# Logarithmic completion with a spread of desorption energies

A chlorinated amorphous silicon surface is heated in the removal half-cycle of atomic layer etching. If its sites bind their chloride products with different energies, how does the removed fraction grow with time? At each stop marked **Predict**, write down your answer before reading on.

## 1. Premises and conventions

1. At $t=0$ every site of the modified layer holds one removable product. A site releases it once, and neither chlorine nor product returns. The unmodified silicon below is not removed.
2. The temperature $T$ is constant from $t=0$ on.
3. A site with desorption energy $E$ releases its product independently of the others, by first-order kinetics with the rate constant
$$k(E)=\nu\,e^{-E/k_BT}.$$
The prefactor $\nu$ is the same for all sites.
4. The energies are Gaussian with mean $E_m$ and standard deviation $s$, and $s\gg k_BT$. An energy is a fixed property of its site.

The removed fraction $R(t)$ is the average, over the sites, of the probability that a site has released its product by time $t$. We write $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$ for the standard normal density, $\Phi(x)=\int_{-\infty}^{x}\varphi(u)\,du$ for its distribution function, and $\ln$ for the natural logarithm. The small parameter is
$$\varepsilon=\frac{k_BT}{s}.$$

The Gaussian is taken over the whole energy axis, with the same rate law throughout. Its weight at negative energies is $\Phi(-E_m/s)$. Cutting off that part and renormalising the rest changes $R$ by at most this weight, because $R$ is a weighted mean of two fractions between 0 and 1.

First-order kinetics gives the starting point:
$$R(t)=\int_{-\infty}^{\infty}\frac{1}{s}\,\varphi\!\left(\frac{E-E_m}{s}\right)\left[1-\exp\!\left(-\nu t\,e^{-E/k_BT}\right)\right]dE. \tag{1}$$

## 2. Turn a waiting time into an energy

> **Predict.** A site survives to time $t$ with probability $e^{-k(E)t}$. Can you write its random lifetime as a factor that depends on $E$ times a random number that does not?

Let $\tau$ be the lifetime and set $U=k(E)\,\tau$. Then
$$P(U>u)=P\big(\tau>u/k(E)\big)=e^{-u},\qquad u\ge 0 .$$
This distribution does not contain $E$, so $U$ is independent of the site energy. The lifetime is
$$\tau=\frac{U}{\nu}\,e^{E/k_BT}.$$

The product has left by time $t$ if $\tau\le t$. Taking logarithms and multiplying by $k_BT$ gives
$$E+k_BT\ln U\le k_BT\ln(\nu t).$$
With $X=-\ln U$, the condition for removal becomes
$$E\le k_BT\,\big[\ln(\nu t)+X\big]. \tag{2}$$

Each site therefore compares its energy with a threshold. The threshold moves with $\ln t$, and the randomness of thermal release blurs it through $X$.

For a fixed $X$, the probability of (2) is a value of the Gaussian distribution function. Averaging over $X$ gives
$$R(t)=\left\langle\Phi\!\left(\frac{k_BT[\ln(\nu t)+X]-E_m}{s}\right)\right\rangle. \tag{3}$$
No approximation has been made between (1) and (3).

## 3. Find the centre and width of the blur

> **Predict.** The variable $U$ has mean 1, and $\ln 1=0$. Is the mean of $X=-\ln U$ zero, positive or negative?

The function $-\ln u$ is strictly convex. Jensen's inequality gives $\langle-\ln U\rangle>-\ln\langle U\rangle=0$, so the mean is positive.

Its value follows from the moment generating function. For $q<1$,
$$\left\langle e^{qX}\right\rangle=\left\langle U^{-q}\right\rangle=\int_0^\infty u^{-q}e^{-u}\,du=\Gamma(1-q).$$
The derivatives of $\ln\Gamma(1-q)$ at $q=0$ are the cumulants of $X$. The first two are the mean and the variance:
$$\langle X\rangle=-\psi(1)=\gamma,\qquad \operatorname{Var}X=\psi'(1)=\sum_{n=1}^{\infty}\frac1{n^2}=\frac{\pi^2}{6}.$$
Here $\psi$ is the derivative of $\ln\Gamma$, and $\gamma=$ 0.5772 is Euler's constant.

Split off the mean by writing $X=\gamma+Y$, so that $\langle Y\rangle=0$ and $\langle Y^2\rangle=\pi^2/6$. Define
$$E^*(t)=k_BT\,[\ln(\nu t)+\gamma],\qquad z=\frac{E^*(t)-E_m}{s}.$$
Equation (3) then takes the compact form
$$R=\langle\Phi(z+\varepsilon Y)\rangle. \tag{4}$$

## 4. The first approximation

> **Predict.** Expand (4) in powers of $\varepsilon$. At which order does the first correction to $\Phi(z)$ appear?

Taylor's theorem gives, with some $\xi$ between $z$ and $z+\varepsilon Y$,
$$\Phi(z+\varepsilon Y)=\Phi(z)+\varepsilon Y\varphi(z)+\tfrac12\varepsilon^2Y^2\,\Phi''(\xi).$$
The linear term averages to zero because $E^*$ contains the mean $\gamma$. The correction is therefore of second order.

To bound it, use $\Phi''(x)=-x\varphi(x)$. Since $(x\varphi)'=(1-x^2)\varphi$, the magnitude of $\Phi''$ is largest at $x=\pm1$, where it equals $1/\sqrt{2\pi e}$. Hence
$$\left|R-\Phi\!\left(\frac{E^*-E_m}{s}\right)\right|\le\frac{\pi^2}{12}\,\frac{\varepsilon^2}{\sqrt{2\pi e}}. \tag{5}$$

For $s\gg k_BT$ the right-hand side is small, which gives
$$R(t)\approx\Phi\!\left(\frac{E^*(t)-E_m}{s}\right). \tag{6}$$

## 5. Include the kinetic broadening

> **Predict.** Condition (2) can be written as $E-k_BTX\le k_BT\ln(\nu t)$. What is the variance of the left-hand side?

Since $E$ and $X$ are independent, their contributions add:
$$\Sigma^2=s^2+\frac{\pi^2}{6}(k_BT)^2. \tag{7}$$
The mean of the left-hand side is $E_m-\gamma k_BT$. Replacing its distribution by a normal one with the same mean and variance gives
$$R(t)\approx R_\Sigma(t)=\Phi\!\left(\frac{E^*(t)-E_m}{\Sigma}\right). \tag{8}$$

What error does this replacement make? Let $N$ be a standard normal variable and let $\sigma=\pi/\sqrt6$, so that $\sigma N$ has the same mean and variance as $Y$. If $N'$ is another, independent standard normal variable, then
$$\langle\Phi(z+\varepsilon\sigma N)\rangle=P(N'-\varepsilon\sigma N\le z)=\Phi\!\left(\frac{z}{\sqrt{1+\varepsilon^2\sigma^2}}\right)=R_\Sigma .$$
The second equality holds because $N'-\varepsilon\sigma N$ is normal with variance $1+\varepsilon^2\sigma^2$. The last one uses $s\sqrt{1+\varepsilon^2\sigma^2}=\Sigma$.

Now expand both $\langle\Phi(z+\varepsilon Y)\rangle$ and $\langle\Phi(z+\varepsilon\sigma N)\rangle$ to second order, with third-order remainders. The terms up to second order are equal and cancel in the difference.

For the remainders we need $\Phi'''(x)=(x^2-1)\varphi(x)$. Its derivative is $x(3-x^2)\varphi(x)$, so its extrema lie at $x=0$ and $x=\pm\sqrt3$. The magnitudes there are $1/\sqrt{2\pi}$ and $2e^{-3/2}/\sqrt{2\pi}$. The first is larger, because $2e^{-3/2}<1$. With $\langle|N|^3\rangle=2\sqrt{2/\pi}$,
$$|R-R_\Sigma|\le B=\frac{\varepsilon^3}{6\sqrt{2\pi}}\left[\langle|Y|^3\rangle+2\sqrt{\frac2\pi}\left(\frac{\pi^2}{6}\right)^{3/2}\right]. \tag{9}$$

The remaining moment is a pure number. From $P(X\le x)=P(U\ge e^{-x})=\exp(-e^{-x})$, the density of $X$ is $e^{-x}\exp(-e^{-x})$. Numerical integration with this density gives $\langle|Y|^3\rangle=\langle|X-\gamma|^3\rangle=$ 4.11. Including the broadening thus improves the error bound from order $\varepsilon^2$ to order $\varepsilon^3$.

## 6. Read off the logarithmic law

> **Predict.** If you wait ten times longer, by how much does $E^*$ rise? Does the answer depend on how long you have already waited?

From its definition, $E^*(10t)-E^*(t)=k_BT\ln10$, whatever the starting time. The threshold advances by equal energies for equal *factors* of time.

Half completion in (8) requires $E^*=E_m$, so
$$t_{1/2}=\frac{e^{-\gamma}}{\nu}\,e^{E_m/k_BT}. \tag{10}$$
Subtracting this condition from the definition of $E^*$ turns (8) into
$$R_\Sigma(t)=\Phi\!\left(\frac{k_BT}{\Sigma}\ln\frac{t}{t_{1/2}}\right). \tag{11}$$
Since $\Phi''(0)=0$, the expansion about half completion has no quadratic term:
$$R_\Sigma(t)=\frac12+\frac{k_BT}{\sqrt{2\pi}\,\Sigma}\ln\frac{t}{t_{1/2}}+O\!\left[\left(\frac{k_BT}{\Sigma}\ln\frac{t}{t_{1/2}}\right)^3\right].$$
Near its middle, completion is a straight line in $\ln t$. Over the whole course, the approximation $R_\Sigma$ is a normal distribution function of $\ln t$, and by (9) $R$ differs from it by at most $B$.

For a chosen fraction $p$, define $z_p$ by $\Phi(z_p)=p$. Equation (11) gives
$$t_p=t_{1/2}\,\exp\!\left(\frac{z_p\,\Sigma}{k_BT}\right). \tag{12}$$

## 7. Numerical illustration: chlorinated amorphous silicon

Take a model surface of chlorinated amorphous silicon at 700 K. The assumed parameters are $\nu=$ 10¹³ s$^{-1}$, $E_m=$ 2.0 eV and $s=$ 0.3 eV. The results below belong to this model, not to a measured surface.

The thermal energy is $k_BT=$ 0.0603 eV, so $\varepsilon=$ 0.201. Equation (7) gives $\Sigma=$ 0.310 eV. The Gaussian weight at negative energies is 1.3 × 10⁻¹¹.

Each tenfold increase in time raises $E^*$ by 0.139 eV. The table compares both approximations with numerical integration of (1).

| $t$ (s) | $E^*$ (eV) | $R$ from (6) | $R$ from (8) | $R$ from (1) |
|---|---|---|---|---|
| 0.1 | 1.702 | 0.1599 | 0.1677 | 0.1675 |
| 10 | 1.979 | 0.4726 | 0.4734 | 0.4723 |
| 1000 | 2.257 | 0.8043 | 0.7967 | 0.7966 |

The bounds on the error are 0.0080 for (6) and 0.0040 for (8), and all three rows respect them. At the first and last times, the broadened form (8) lies closer to the integral than (6).

> **Predict.** Half of the layer is removed after $t_{1/2}=$ 14.1 s. Will nine tenths be gone after a few times $t_{1/2}$?

Equation (12) with $z_{9/10}=-z_{1/10}=$ 1.28 gives $t_{1/10}=$ 0.0195 s and $t_{9/10}=$ 1.02 × 10⁴ s. Their ratio is
$$\frac{t_{9/10}}{t_{1/10}}=\exp\!\left(\frac{2z_{9/10}\Sigma}{k_BT}\right),$$
which equals 5.21 × 10⁵.

For sites that all have one energy, $R=1-e^{-kt}$, and the same ratio is $\ln10/\ln(10/9)=$ 21.9. In the model, the spread of energies stretches completion over 5.7 powers of ten in time, compared with 1.3 for a single energy.

Compared with sites that all have the energy $E_m$, sites with a Gaussian spread of energies begin to lose their product earlier and finish later. The plot shows $R$ against $t$ on a logarithmic axis for both cases, at $T=$ 700 K with $\nu=$ 10¹³ s$^{-1}$ and $E_m=$ 2.0 eV; the spread is $s=$ 0.3 eV. The curves cross near half completion, but between the horizontal lines at one tenth and nine tenths the one with the spread rises far more gradually.

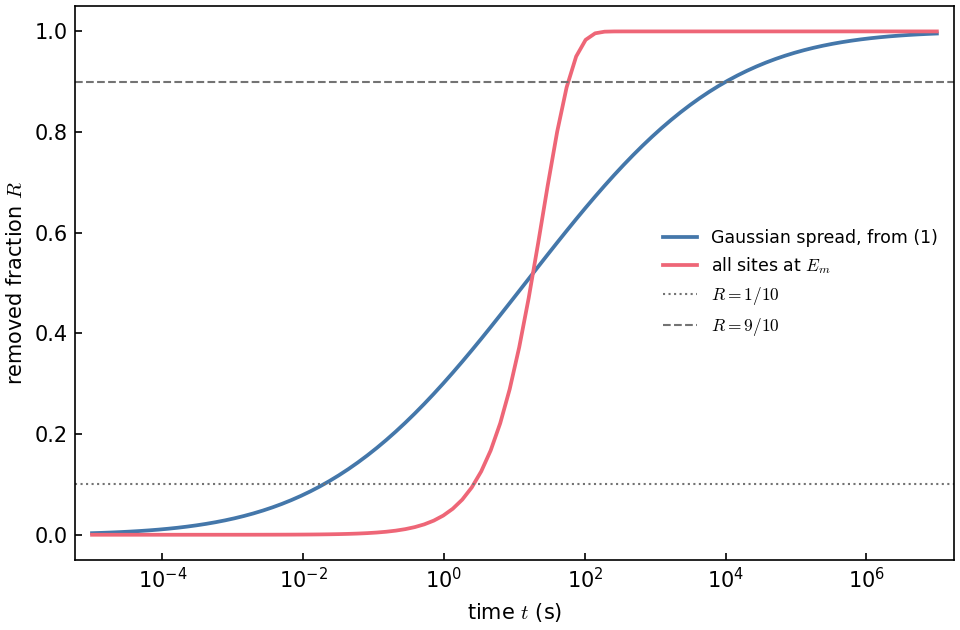

